# Focusing energy of a close-packed collision sequence

## Question

A straight row of equal atoms of mass $m$ has the spacing $D$. Two atoms at distance $r$ repel each other with the potential energy

$$V(r)=U_0\,e^{-r/a},\qquad U_0>0,\; a>0 .$$

An atom leaves its site with energy $E$ at a small angle $\theta_0$ to the row. It strikes the next atom, which rests on its own site. The struck atom then strikes its neighbour in the same way, and so on. Each collision is replaced by the contact of two smooth hard cores. Their centres are a distance $R$ apart at contact, where $R$ is the distance of closest approach in a head-on collision at the energy $E$.

**(a)** Derive the focusing energy from the geometry of the contact and an energy balance. (8 marks)

**(b)** Derive it again from the equations of motion, without the contact triangle and without an energy balance. (8 marks)

**(c)** State what each route assumes, and find how the result changes with the definition of the core. (5 marks)

**(d)** Evaluate the result for a model of a tungsten film with sequences along $\langle 111\rangle$, and state what it implies for preferred ejection directions. (4 marks)

## Result and conventions

The result to be shown is

$$\boxed{E_f=2U_0\,e^{-D/(2a)}}$$

To first order in the angle, the sequence focuses for $E<E_f$, keeps the size of its angle at $E=E_f$, and defocuses for $E>E_f$.

The following conventions hold throughout.

- The row is the $x$ axis. The initial velocity and the row span a plane, and central forces keep the motion in it. Angles are in radians and count positive anticlockwise from the $x$ axis.
- $\theta_n$ is the direction in which atom $n$ leaves its site. Focusing means $|\theta_{n+1}|<|\theta_n|$.
- $E=mv^2/2$ is the kinetic energy of the moving atom in the laboratory frame, where the struck atom is at rest. In the calculation of $R$ it is the kinetic energy at large separation, where $V=0$.
- The cores do not overlap at the start and have a positive size, so $0<R<D$. With the relation $V(R)=E/2$ derived below, this means $2U_0\,e^{-D/a}<E<2U_0$.

## (a) First derivation: contact triangle and energy balance

**Step 1: the point of contact.** Atom 0 starts at the origin and atom 1 rests at $(D,0)$. After a path of length $s$, the centre of atom 0 is at $(s\cos\theta_0,\,s\sin\theta_0)$. Contact requires

$$s^2-2sD\cos\theta_0+D^2=R^2 .$$

The smaller root is the first contact:

$$s=D\cos\theta_0-\sqrt{R^2-D^2\sin^2\theta_0}.$$

The root is real and the hit is not grazing if $D|\sin\theta_0|<R$. To first order in $\theta_0$ the path length is $s=D-R$, because $s$ is even in $\theta_0$.

**Step 2: the direction of the struck atom.** Smooth cores exert a force along the line of centres. Atom 1 was at rest, so it leaves along the unit vector $\mathbf n$ from atom 0 to atom 1 at contact:

$$\mathbf n=\frac{1}{R}\,\bigl(D-s\cos\theta_0,\;-s\sin\theta_0\bigr).$$

Its direction therefore obeys

$$\tan\theta_1=-\frac{s\sin\theta_0}{D-s\cos\theta_0}.$$

With $s=D-R$, the first-order result is

$$\theta_1=-\lambda\,\theta_0,\qquad \lambda=\frac{D-R}{R}=\frac DR-1 .$$

The minus sign says that successive atoms leave on alternate sides of the row.

**Step 3: the energy passed on.** Let the impulse on atom 1 be $J\mathbf n$. Atom 0 keeps the momentum $m\mathbf v_0-J\mathbf n$. Conservation of kinetic energy between the states before and after contact gives

$$m^2v_0^2=|m\mathbf v_0-J\mathbf n|^2+J^2 .$$

The non-zero solution is $J=m\,\mathbf v_0\cdot\mathbf n$. The angle between $\mathbf v_0$ and $\mathbf n$ is $\theta_0-\theta_1$, so

$$E_1=E_0\cos^2(\theta_0-\theta_1).$$

The loss is of second order in the angle. To first order each atom of the row receives the same energy $E$, and each collision has the same $R$ and the same $\lambda$.

**Step 4: the sequence.** Repeating the map gives

$$\theta_n=(-\lambda)^n\theta_0 .$$

Since $0<R<D$, the number $\lambda$ is positive. The angles shrink if $\lambda<1$, which is the condition

$$R>\frac D2 .$$

They keep their size if $R=D/2$ and grow if $R<D/2$.

**Step 5: the core at energy $E$.** Consider a head-on collision in the centre-of-mass frame. Each atom approaches with the speed $v/2$, so the total kinetic energy in this frame is

$$\frac m2\left(\frac v2\right)^2+\frac m2\left(\frac v2\right)^2=\frac{mv^2}{4}=\frac E2 .$$

At closest approach both atoms are at rest in this frame, and all of this energy is potential energy:

$$V(R)=\frac E2,\qquad R=a\ln\frac{2U_0}{E}.$$

**Step 6: the focusing energy.** The potential decreases with distance. Hence $R>D/2$ is equivalent to $V(R)<V(D/2)$, or

$$\frac E2<V(D/2)=U_0\,e^{-D/(2a)}=\frac{E_f}{2} .$$

This proves the result. In terms of $E_f$ the contact distance and the angular factor are

$$R=\frac D2+a\ln\frac{E_f}{E},\qquad \lambda=\frac{1-u}{1+u},\qquad u=\frac{2a}{D}\ln\frac{E_f}{E}.$$

The sign of $u$ decides between focusing and defocusing.

## (b) Second derivation: equations of motion

**Step 1: the head-on orbit.** Let $r(t)$ be the distance between the two atoms. The reduced mass is $m/2$, and the force derived from $V$ is $(U_0/a)e^{-r/a}$. Newton's equation for head-on motion is

$$\frac m2\,\ddot r=\frac{U_0}{a}\,e^{-r/a}.$$

Let the turning point be $r(0)=R$ with $\dot r(0)=0$. Try

$$r(t)=R+2a\ln\cosh\frac{vt}{2a}.$$

This function satisfies both initial conditions. Its derivatives are

$$\dot r=v\tanh\frac{vt}{2a},\qquad \ddot r=\frac{v^2}{2a}\,\frac{1}{\cosh^2(vt/2a)} .$$

The exponential becomes

$$e^{-r/a}=\frac{e^{-R/a}}{\cosh^2(vt/2a)} .$$

Both sides of Newton's equation have the same time dependence. The equation holds at all times if

$$\frac{mv^2}{4}=U_0\,e^{-R/a}.$$

The force is a smooth function of $r$, so the initial-value problem has one solution, and this is it. Because $\dot r\to-v$ for $t\to-\infty$, the parameter $v$ is the speed of approach. With $E=mv^2/2$ the turning distance obeys

$$E=2U_0\,e^{-R/a}.$$

**Step 2: relative motion in the row.** Now let $\mathbf q$ be the vector from the moving atom to its target. When the moving atom leaves its site,

$$\mathbf q=(D,0),\qquad \dot{\mathbf q}=-v\,(\cos\theta_0,\sin\theta_0).$$

Write $\mathbf q=r(\cos\psi,\sin\psi)$. A central force conserves

$$r^2\dot\psi=q_x\dot q_y-q_y\dot q_x=-Dv\sin\theta_0 .$$

The line of centres therefore turns while the atoms approach. Its initial direction is $\psi=0$.

**Step 3: the angle turned before contact.** The hard-core motion has no force until $r=R$. Reflection in the row changes the sign of $\theta_0$ and leaves $r(t)$ unchanged, so $r(t)$ has no first-order term in $\theta_0$. To first order, then, $\dot r=-v$ during the approach, and

$$\frac{d\psi}{dr}=\frac{\dot\psi}{\dot r}=\frac{D\theta_0}{r^2}.$$

Integration from the start at $r=D$ to contact at $r=R$ gives

$$\psi_c=D\theta_0\int_D^R\frac{dr}{r^2}=-\left(\frac DR-1\right)\theta_0 .$$

The impulse at contact acts along $\mathbf q$. The target starts from rest, so it leaves in the direction $\theta_1=\psi_c$.

**Step 4: the speed passed on.** At $\theta_0=0$ the contact reverses the relative velocity, as the orbit of Step 1 does between $t\to-\infty$ and $t\to\infty$. The centre of mass moves at $v/2$ before and after. Relative to it the target finally moves at $v/2$ in the forward direction, so its laboratory speed is $v$. By the same reflection argument, this speed has no first-order correction in $\theta_0$. The next collision repeats the first with $\theta_1$ in place of $\theta_0$.

**Step 5: the marginal sequence.** The ratio of successive angles has the size

$$\left|\frac{\theta_1}{\theta_0}\right|=D\int_R^D\frac{dr}{r^2}.$$

The integrand is positive, so the ratio falls as $R$ rises. It equals 1 when

$$\frac1R-\frac1D=\frac1D,\qquad\text{that is}\qquad R=\frac D2 .$$

Insert this turning distance into the result of Step 1:

$$E_f=2U_0\,e^{-D/(2a)} .$$

A lower energy gives a larger $R$ and a ratio below 1. A higher energy gives a smaller $R$ and a ratio above 1. This is the result of part (a).

## (c) What each route assumes

**Premises of both routes.**

- The atoms have equal mass and start from equally spaced sites on a straight line. Each target is at rest when it is struck.
- Collisions are binary and elastic. Forces from atoms beside the row, binding to the site and energy loss to electrons are left out.
- Angles are kept to first order.
- The core has the head-on turning distance as its contact distance, and $E$ is the kinetic energy at large separation.

**Premises of the first route.** It uses straight flight to the contact point, a force along the line of centres, and conservation of energy. Steps 1 to 5 need the potential at the turning point but not its exponential form. For any repulsive potential that decreases steadily to zero, they give $E_f/2=V(D/2)$, if $E_f$ is the kinetic energy at large separation.

**Premises of the second route.** It uses Newton's equation, conservation of angular momentum in a central force, and reflection symmetry about the row. Its first step uses the exponential form, because the orbit is solved for that potential.

The two routes share the definition of the core. Their agreement confirms the algebra within that definition and does not test the definition itself. Two changes show how it enters.

**Potential energy at the start.** Let $E$ be instead the kinetic energy at the moment when the atoms are $D$ apart. The head-on energy balance becomes

$$V(R)=\frac E2+V(D).$$

With $R=D/2$ the threshold is

$$E_f'=2\left[V(D/2)-V(D)\right]=E_f\left(1-e^{-D/(2a)}\right).$$

**Core matched to the distant orbit.** For large $|t|$ the orbit of part (b) approaches

$$r\to R-2a\ln2+v|t| .$$

A hard core with these same asymptotes has the contact distance $R-2a\ln2$. If this distance replaces $R$ in the angular map, the marginal condition is $R=D/2+2a\ln2$, and the threshold becomes

$$E_f''=2U_0\,e^{-D/(2a)}\,e^{-2\ln2}=\frac{E_f}{4}.$$

The prefactor of the exponential in $E_f$ thus belongs to the core defined by the turning point.

## (d) Evaluation for a model film

**Model.** Represent the tungsten film by a body-centred cubic crystal with an assumed lattice parameter of 0.3 nm. The pair potential has the assumed strength $U_0=$ 20000 eV and the assumed range $a=$ 0.02 nm. The results below are those of this model.

The vector from a cube corner to the cube centre has components of half a lattice parameter $a_L$ along each cube axis. The spacing along $\langle111\rangle$ is therefore

$$D=\frac{\sqrt3}{2}\,a_L ,$$

which is 0.260 nm. The focusing energy is

$$E_f=2U_0\,e^{-D/(2a)},$$

which is 60.4 eV. The lower limit $2U_0\,e^{-D/a}$, at which the cores would touch at the start, is 0.0913 eV.

Take the initial angle 2°. The first-order map gives the following values.

| $E$ (eV) | $R$ (nm) | $\lambda$ | $\lvert\theta_4\rvert$ (degrees) | Behaviour |
|---|---|---|---|---|
| 15 | 0.158 | 0.647 | 0.350 | focusing |
| 30 | 0.144 | 0.805 | 0.841 | focusing |
| 120 | 0.116 | 1.24 | 4.67 | defocusing |

Counting the potential energy at the start lowers the threshold by 0.151 percent. Matching the core to the distant orbit lowers it to 15.1 eV. In this model the second choice matters more.

**Energy lost by a focused sequence.** From part (a), the fractional loss in collision $n$ is $(\theta_n-\theta_{n+1})^2=(1+\lambda)^2\theta_n^2$ to second order. For $\lambda<1$ the sum over a long row is

$$\sum_{n=0}^{\infty}(1+\lambda)^2\lambda^{2n}\theta_0^2=\frac{1+\lambda}{1-\lambda}\,\theta_0^2 .$$

At 30 eV and the initial angle 2° this is 1.13 percent of the initial energy. The sum grows without bound as $E$ approaches $E_f$ from below at fixed $\theta_0$, so the second-order estimate then requires ever smaller initial angles.

**Finite angles.** The contact triangle gives, without a small-angle expansion,

$$R\sin(\theta_0-\theta_1)=D\sin\theta_0 .$$

Take $\theta_0>0$. At first contact $\theta_0-\theta_1$ lies between 0 and $\pi/2$.

*Case $E\ge E_f$.* Here $R\le D/2$, and a hit requires $\sin\theta_0<R/D\le1/2$, so $2\theta_0<\pi/3$. Then

$$\sin2\theta_0=2\sin\theta_0\cos\theta_0<2\sin\theta_0\le\frac{D}{R}\sin\theta_0=\sin(\theta_0-\theta_1).$$

It follows that $\theta_0-\theta_1>2\theta_0$, or $|\theta_1|>\theta_0$. Every off-axis hit at or above $E_f$ increases the angle.

*Case $E<E_f$.* For a hit with $\theta_0<\pi/4$, the condition $|\theta_1|<\theta_0$ means $\sin(\theta_0-\theta_1)<\sin2\theta_0$, or

$$\cos\theta_0>\frac{D}{2R}.$$

At 30 eV the model focuses initial angles below 25.5°. At a fixed angle $\theta_0<\pi/4$ the same condition reads

$$E<2U_0\exp\left(-\frac{D}{2a\cos\theta_0}\right).$$

This bound is below $E_f$ for $\theta_0\ne0$ and tends to $E_f$ as $\theta_0\to0$.

The curve for $\theta_0=$ 20° reaches the ratio 1 at 39.8 eV, while the first-order curve reaches it only at $E_f$. Plotted is $|\theta_1|/\theta_0$ for a single collision against the energy $E$, from the first-order map and from the full contact triangle, with $D=$ 0.260 nm, $a=$ 0.02 nm and $U_0=$ 20000 eV held fixed. Both ratios rise with energy, and the finite angle gives the larger ratio throughout the range shown.

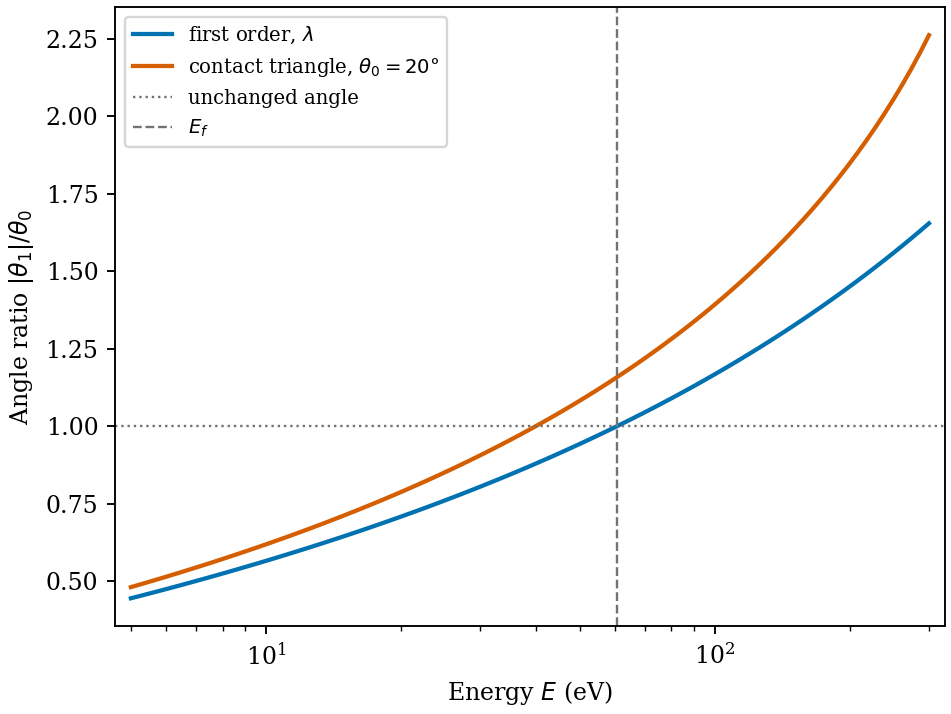

**Preferred ejection.** Suppose that a Wehner spot, a preferred direction of ejection from a single crystal, is assigned to focused sequences along $\langle111\rangle$. In this model, each off-axis collision that reduces the angle in such a sequence must take place below $E_f$. An atom that starts a sequence above $E_f$ sends its energy along the row with growing angles for as long as the energy passed on stays above $E_f$. The focused part of the proposed mechanism is therefore confined to energies below 60.4 eV for the assumed parameters.